SYNCHRONISING TWO SINGLET-TRIPLET QUBITS IN A GERMANIUM HOLE ARRAY

Lecturer: Here is the problem. Four dots in a row, numbered 1 to 4, hold one hole each, and the lowest Kramers doublet of each hole is treated as a pseudospin ½. Dots 1 and 2 form qubit A, dots 3 and 4 form qubit B. A field B = 0.1 T points along z, a direction for which the exchange is taken to be isotropic. The g-factors along this field are assumed model parameters: g₁ = 0.46, g₂ = 0.42, g₃ = 0.36, g₄ = 0.40. Exchange inside each qubit is off. A square pulse switches on an exchange J > 0 between dots 2 and 3 for a time t, and the g-factors stay fixed meanwhile.

(a) Find the values of J for which a pulse of duration t = πħ/J is locally equivalent to controlled-Z and ends without leakage.
(b) Compute J and t for the two fastest such pulses.
(c) How much population leaves the qubit space during each pulse?
(d) Which z rotations turn the fastest pulse into controlled-Z itself?
(e) J comes out too large by a fraction 0.02, with t and B unchanged. Find the leakage and the phase error of the fastest pulse.

Conventions: the Hamiltonian during the pulse is

H = ½ Σᵢ Eᵢ σᵢᶻ + J S₂·S₃, with Eᵢ = gᵢ μB B and S = σ/2.

With this choice J is the triplet energy minus the singlet energy of spins 2 and 3. I write D = E₂ − E₃ and Ē = (E₂ + E₃)/2.

Student: These are singlet-triplet qubits. Where are the singlets?

Lecturer: In the span of the logical states. For each pair take |0⟩ = |↑↓⟩ and |1⟩ = |↓↑⟩. Their sum and difference, divided by √2, are the triplet T₀ and the singlet S. So {|0⟩, |1⟩} and {S, T₀} span the same space, the one with zero total z spin in the pair. With the intraqubit exchange off, |0⟩ and |1⟩ are the energy eigenstates between pulses.

Student: Then what can leak? Isotropic exchange conserves total spin.

Lecturer: It conserves the total spin of dots 2 and 3, which belong to different qubits. Write the four logical states in the order of the dots:

|00⟩ = |↑↓↑↓⟩, spins 2 and 3 are ↓↑
|01⟩ = |↑↓↓↑⟩, spins 2 and 3 are ↓↓
|10⟩ = |↓↑↑↓⟩, spins 2 and 3 are ↑↑
|11⟩ = |↓↑↓↑⟩, spins 2 and 3 are ↑↓

The operator S₂·S₃ has the value +¼ on ↑↑ and ↓↓. On ↑↓ and ↓↑ it has the diagonal value −¼ and the off-diagonal element ½. The flip therefore takes |00⟩ to |↑↑↓↓⟩ and |11⟩ to |↓↓↑↑⟩. In both of these, each pair has z spin +1 or −1, so both lie outside the qubit space.

Student: So |01⟩ and |10⟩ are safe, and |00⟩ and |11⟩ are in danger. Can you solve for the dangerous ones exactly?

Lecturer: Yes, because each of them mixes with one partner. Take |00⟩ and |↑↑↓↓⟩ in this order. Spins 1 and 4 keep their directions and add the common energy (E₁ − E₄)/2. Spins 2 and 3 add −D/2 in the first state and +D/2 in the second. Hence

H = (E₁ − E₄)/2 − J/4 + M, with M = ½ [[−D, J], [J, D]].

Squaring gives M² = (Ω/2)² times the unit matrix, where Ω = √(J² + D²) is an energy. The exponential series then splits into even and odd powers:

exp(−iMt/ħ) = cos(Ωt/2ħ) − i (2M/Ω) sin(Ωt/2ħ).

The off-diagonal element gives the leaked population for the input |00⟩:

L(t) = (J²/Ω²) sin²(Ωt/2ħ).

For |11⟩ the signs of D and of E₁ − E₄ are reversed, and L(t) is the same. The two leakage states are orthogonal, so an input with amplitudes c₀₀, c₀₁, c₁₀, c₁₁ leaks L(|c₀₀|² + |c₁₁|²). Thus L is the largest leakage over all logical inputs.

Student: Before you go on: these are holes, with spin-orbit coupling. What if the exchange is only isotropic after one spin has been rotated?

Lecturer: Suppose that it is J S₂·(R S₃), where R rotates by an angle θ about the field. The z part is unchanged, and the flip element J/2 acquires a phase factor e^(iθ) or e^(−iθ). The square of M is still (Ω/2)², and its diagonal is unchanged. The leakage and the logical amplitudes are then the same as for θ = 0. For a rotation about this axis, the rest of the solution stands as it is.

Student: Fine. Then I set D = 0. Doesn't equal Zeeman energy remove the complication?

Lecturer: Put it into L. With D = 0 we have Ω = J, and at t = πħ/J the sine is sin(π/2) = 1. So L = 1, and |00⟩ ends entirely outside the qubit space. We need D to change the rhythm of the flip.

Student: So the leakage must vanish at the end. Since J is not zero, the sine has to vanish.

Lecturer: Right, and that is the first condition:

Ωt/ħ = 2πn, n = 1, 2, …

At such a time exp(−iMt/ħ) = (−1)ⁿ. The whole block returns, so superpositions return as well, and the gate on the logical states is diagonal.

Student: A diagonal gate might be two separate z rotations. How do you know that it entangles, and that it does so as controlled-Z does?

Lecturer: Let the logical states acquire the phases φ₀₀, φ₀₁, φ₁₀, φ₁₁, and define

χ = φ₀₀ + φ₁₁ − φ₀₁ − φ₁₀.

A z rotation of either qubit leaves χ unchanged. Send in a product state with amplitudes αₐβ_b. The concurrence of a pure state is 2|c₀₀c₁₁ − c₀₁c₁₀|, so the output has

C = 2|α₀α₁β₀β₁| |e^(iχ) − 1| = 4|α₀α₁β₀β₁| |sin(χ/2)|.

Normalisation gives |α₀α₁| ≤ ½ and |β₀β₁| ≤ ½. The largest C over product inputs is therefore |sin(χ/2)|. Single-qubit gates before or after the pulse cannot change this maximum. Controlled-Z, diag(1, 1, 1, −1), has χ = π and reaches C = 1. A locally equivalent gate must then have χ = π up to multiples of 2π. That this also suffices will follow when we construct the rotations in part (d).

Student: And our χ? There are Zeeman phases all over the place.

Lecturer: They cancel. The Zeeman energies left over for |00⟩ and |11⟩ at the end are (E₁ − E₄)/2 and its negative. For |01⟩ and |10⟩ they are (E₁ + E₄)/2 − Ē and its negative. Each pair sums to zero. The exchange gives the phase +Jt/4ħ to |00⟩ and |11⟩, and −Jt/4ħ to |01⟩ and |10⟩. The two factors (−1)ⁿ add 2πn. So, up to multiples of 2π,

χ = Jt/ħ.

The choice t = πħ/J gives χ = π. Insert this time into the first condition:

Ω/J = 2n, hence J² + D² = 4n²J², hence |D|/J = √(4n² − 1), n = 1, 2, …

This answers (a): J = |D|/√(4n² − 1).

Student: You fixed t = πħ/J by decree. Perhaps a stronger, longer turn of the phase would finish sooner in real time?

Lecturer: Let us allow every square pulse. Then Jt/ħ = (2k + 1)π with k = 0, 1, 2, … and Ωt/ħ = 2πm with a positive integer m. Since D² = Ω² − J²,

|D|t/ħ = π√(4m² − (2k + 1)²).

The root must be real, and an even number cannot equal an odd one, so 2m is at least 2k + 2. The expression under the root is then at least (2k + 2)² − (2k + 1)² = 4k + 3, which is at least 3. Every solution obeys

t ≥ √3 πħ/|D|.

Equality holds for k = 0 and m = 1. This is our n = 1 pulse, so at given D no square pulse of this Hamiltonian does the job faster.

Student: Numbers, then.

Lecturer: First the Zeeman difference:

|D| = |g₂ − g₃| μB B = |0.42 − 0.36| × 5.79 × 10⁻⁵ eV/T × 0.1 T = 3.47 × 10⁻⁷ eV.

Divided by h, this is 84.0 MHz. For n = 1 the root is √3:

J = 3.47 × 10⁻⁷ eV / √3 = 2.01 × 10⁻⁷ eV, or J/h = 48.5 MHz.

The duration is πħ/J = h/(2J):

t = 4.14 × 10⁻¹⁵ eV s / (2 × 2.01 × 10⁻⁷ eV) = 10.3 ns.

For n = 2 the root is √15:

J = 8.97 × 10⁻⁸ eV, J/h = 21.7 MHz, t = 23.1 ns.

Since t = πħ√(4n² − 1)/|D| grows with n, these are the two fastest members of the family. That settles (b).

Student: I would take n = 2 anyway. It sounds gentler.

Lecturer: Part (c) says in what sense. During the pulse, L(t) reaches its maximum whenever the sine squared equals 1. There

L = J²/Ω² = 1/(4n²).

So |00⟩ or |11⟩ lends up to 1/4 of its population to the leakage state for n = 1, and up to 1/16 for n = 2. The phase Ωt/2ħ runs from 0 to nπ, so the excursion happens n times, and each one ends at zero. The price of n = 2 is a pulse longer by the factor √15/√3 = √5.

The leaked population L for the input |00⟩ or |11⟩ is plotted against |D|/J, at the end of a pulse of duration t = πħ/J and at its maximum during that pulse. The final leakage starts at 1 for D = 0 and touches zero at the two marked ratios, n = 1 and n = 2. The maximum falls steadily as |D|/J grows, but it does not vanish there.

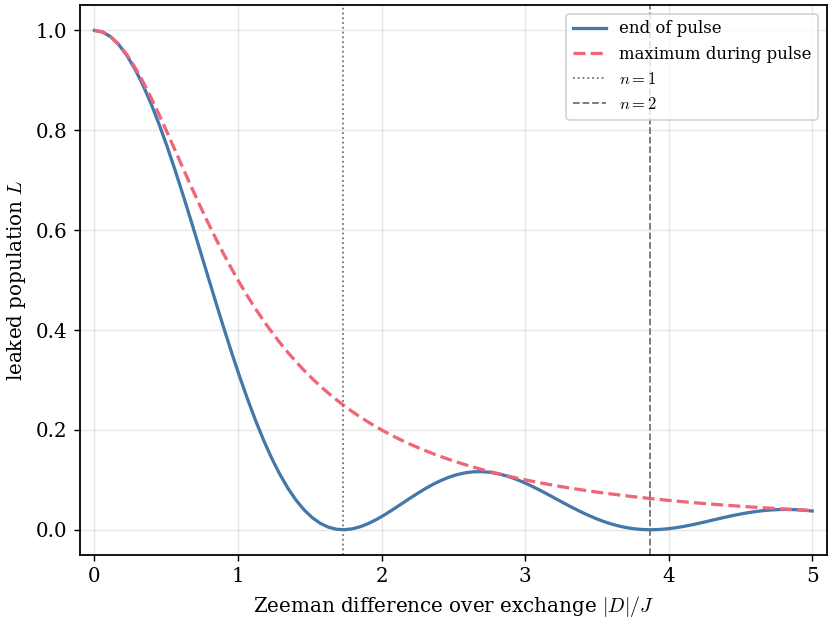

Student: Then why synchronise at all? Make J so small that the maximum itself is harmless, and forget about the return.

Lecturer: Try it with a permitted leakage of 0.0001. Without using the return, you need J²/Ω² ≤ 0.0001, which means |D|/J ≥ √(1/0.0001 − 1). With t = πħ/J the shortest duration becomes

t = πħ√(1/0.0001 − 1)/|D| = 595 ns.

That is 57.7 times the duration of the synchronised n = 1 pulse at the same Zeeman difference.

Student: All right, n = 1. But "locally equivalent" is not controlled-Z. What do I actually have to apply?

Lecturer: Part (d). Let z_A = +1 for |0⟩ and −1 for |1⟩ of qubit A, and define z_B likewise for qubit B. Collect the phases that we found, at t = πħ/J:

φ = −z_A(E₁ − Ē)t/2ħ − z_B(Ē − E₄)t/2ħ + z_A z_B π/4 + nπ(1 + z_A z_B)/2.

Student: The last term contains a product z_A z_B. That looks like extra entanglement.

Lecturer: Check its values. For z_A = z_B = 1, both (1 + z_A z_B)/2 and (z_A + z_B)/2 equal 1. For opposite signs both are 0. For z_A = z_B = −1 they are 1 and −1, which differ by 2. So the last term equals nπ(z_A + z_B)/2 up to a multiple of 2π, and that is a sum of single-qubit phases.

The phase of controlled-Z is

π(1 − z_A)(1 − z_B)/4 = π/4 − z_A π/4 − z_B π/4 + z_A z_B π/4.

The product terms agree. Now apply exp(−iθ_A Z_A/2) and exp(−iθ_B Z_B/2), which add −z_A θ_A/2 and −z_B θ_B/2. Matching the coefficients of z_A and z_B gives

θ_A = π/2 + nπ − (E₁ − Ē)t/ħ,
θ_B = π/2 + nπ − (Ē − E₄)t/ħ.

What remains is a global phase. This also proves that χ = π suffices here.

For n = 1 the Zeeman terms are

(E₁ − Ē)t/ħ = 6.35 rad and (Ē − E₄)t/ħ = −0.907 rad.

A shift of θ by 2π changes only the global sign, so we may reduce both angles to the range from −π to π:

θ_A = −1.64 rad, θ_B = −0.664 rad.

Student: Now the pulse generator misbehaves. J is too large by a fraction 0.02. Doesn't the synchronisation collapse?

Lecturer: Let the actual exchange be J(1 + ε), with ε = 0.02, while t = πħ/J and |D| = √3 J keep their values. The leakage formula gives

L = (1 + ε)²/[(1 + ε)² + 3] × sin²{(π/2)√[(1 + ε)² + 3]} = 6.45 × 10⁻⁵.

To see the scaling, expand for small ε. The root is 2 + ε/2 to first order, so the argument of the sine is π + πε/4. The prefactor is ¼ to lowest order. Therefore

L ≈ ¼(πε/4)² = π²ε²/64 = 6.17 × 10⁻⁵.

There is no term linear in ε, because the leakage has a minimum of zero at ε = 0.

Student: And the phase? With some leakage, the surviving amplitudes of |00⟩ and |11⟩ are no longer plain signs.

Lecturer: Apart from the common exchange phase and the Zeeman phases of spins 1 and 4, they are

cos(Ωt/2ħ) + i(D/Ω) sin(Ωt/2ħ) for |00⟩,
cos(Ωt/2ħ) − i(D/Ω) sin(Ωt/2ħ) for |11⟩,

where Ω now contains the actual exchange. These are complex conjugates. Their product is real, and it is positive because D is not zero. They contribute nothing to χ, and the relation χ = (actual exchange) × t/ħ survives the error:

χ = π(1 + ε).

The phase error is πε = 0.0628 rad. It is linear in ε, while the leakage is quadratic. That completes (e).

Student: So if I want a faster gate, I raise the field and leave J alone?

Lecturer: Leave J alone and you lose the ratio √3 between |D| and J. At fixed g-factors D is proportional to B, so J must rise in the same proportion. Then

t = √3 πħ/(|g₂ − g₃| μB B),

and twice the field with twice the exchange gives half the duration.